## Exchange spring in a SmCo/Fe bilayer

**Problem.** I model an epitaxial SmCo/Fe bilayer as two exchange-coupled continua, laterally unbounded, with free outer faces. The magnetisation lies in the film plane and its angle $\theta$ varies with depth $z$ alone, so there is no demagnetising field. It starts along the hard layer's in-plane easy axis, and the field $H>0$ points the opposite way.

| Quantity | Fe (soft, s) | SmCo (hard, h) |
|---|---|---|
| Exchange stiffness $A$, assumed | 2.5 × 10⁻¹¹ J/m | 1.2 × 10⁻¹¹ J/m |
| Anisotropy $K$, assumed | 0 | 5 × 10⁶ J/m³ |
| Magnetisation $M$ | from the moment | 5.5 × 10⁵ A/m, assumed |

For Fe I take the compiled spin moment, 2.13 $\mu_B$ per atom (Ekholm 2018), and an assumed density of 85 atoms/nm³.

(a) At what field does a 20 nm Fe layer start to twist if SmCo pins one face rigidly?
(b) What is the effective-medium nucleation field for layers of 1 nm each, and how close is the bilayer to it?

**Solution (a).** The spin moment density is $M_s$ = 1.68 × 10⁶ A/m. The energy per area is

$$E=\int_0^{t}\left[A_s\theta'^2+\mu_0M_sH\cos\theta\right]dz .$$

Setting its variation to zero and linearising for small $\theta$ gives

$$\theta''+q^2\theta=0,\qquad q^2=\frac{\mu_0M_sH}{2A_s}.$$

Pinning sets $\theta(0)=0$; the free face sets $\theta'(t)=0$. The lowest mode is $\sin qz$ with $qt=\pi/2$, so

$$H_b=\frac{\pi^2A_s}{2\mu_0M_st^2}.$$

With $\mu_0M_s$ = 2.11 T, I get $H_b$ = 1.46 × 10⁵ A/m, or $\mu_0H_b$ = 0.184 T.

**Solution (b).** Now the hard layer may rotate too. I put the interface at $z=0$, Fe at $0<z<t_s$ and SmCo at $-t_h<z<0$. Adding $K_h\sin^2\theta$ to the hard layer's energy density and linearising gives $\theta''=\kappa^2\theta$ there, with

$$\kappa^2=\frac{K_h-\mu_0M_hH/2}{A_h}.$$

The free faces select $\cos q(t_s-z)$ and $\cosh\kappa(z+t_h)$. Continuity of $\theta$ and $A\theta'$ at the interface then requires

$$A_sq\tan(qt_s)=A_h\kappa\tanh(\kappa t_h).$$

The lowest root $H_N$ is the nucleation field. For $qt_s\ll1$ and $\kappa t_h\ll1$ this becomes $A_sq^2t_s=A_h\kappa^2t_h$, or

$$\frac{\mu_0M_sH}{2}t_s=\left(K_h-\frac{\mu_0M_hH}{2}\right)t_h .$$

Hence

$$H_N\to\frac{2\langle K\rangle}{\mu_0\langle M\rangle},\qquad \langle X\rangle=\frac{X_st_s+X_ht_h}{t_s+t_h}.$$

To put a length on "thin", I define the hard wall width as $\delta_h=\pi\sqrt{A_h/K_h}$ = 4.87 nm. Since $\kappa^2<K_h/A_h$ and $H_N<2K_h/(\mu_0M_h)$,

$$\kappa t_h<\frac{\pi t_h}{\delta_h},\qquad qt_s<\frac{\pi t_s}{\delta_h}\sqrt{\frac{A_hM_s}{A_sM_h}} .$$

The square root is 1.21 here, so it is enough that both layers are thin compared with $\delta_h/\pi$.

For 1 nm each, $\langle K\rangle$ = 2.50 × 10⁶ J/m³ and $\langle M\rangle$ = 1.11 × 10⁶ A/m. The limit is 3.57 × 10⁶ A/m, or 4.49 T. Solving the interface condition numerically gives $\mu_0H_N$ = 4.01 T, which is 0.893 of the limit.

The plot below shows the numerical $\mu_0H_N$ against the common thickness $t_s=t_h$, with $A$, $K$ and $M$ of both materials held at the values above. The nucleation field approaches the effective-medium limit only for the thinnest layers, and it is already visibly lower before the thickness reaches $\delta_h/\pi$ = 1.55 nm.

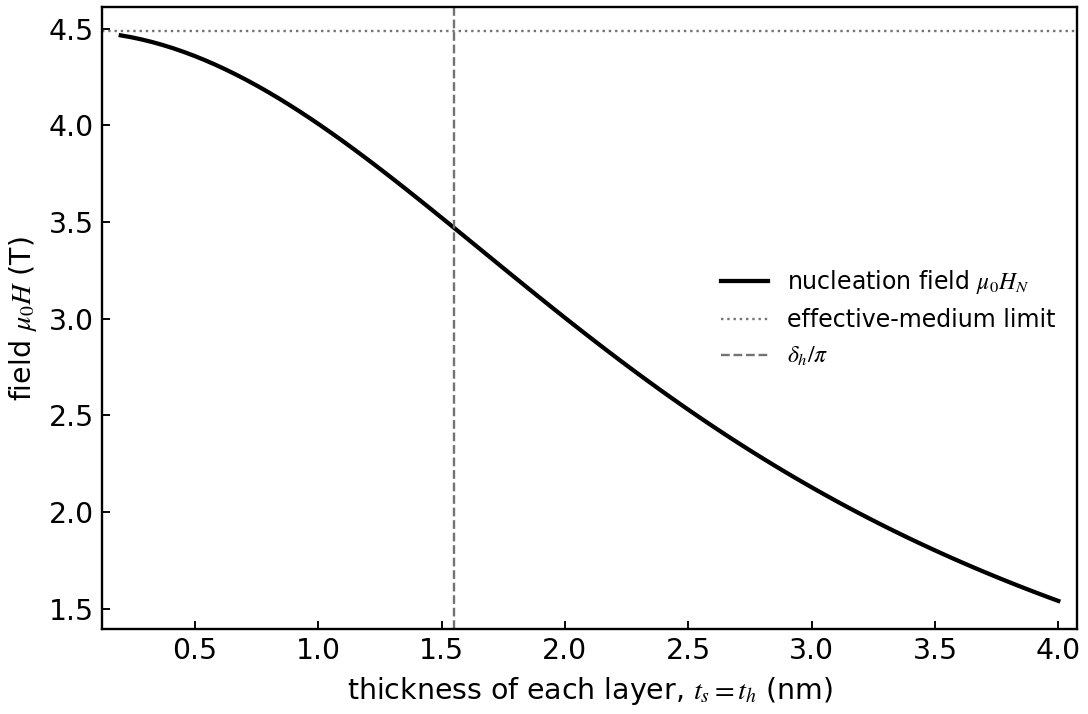

**Answer.** In this model, (a) $\mu_0H_b$ = 0.184 T; (b) the effective-medium value is 4.49 T, and the bilayer nucleates below it, at 4.01 T.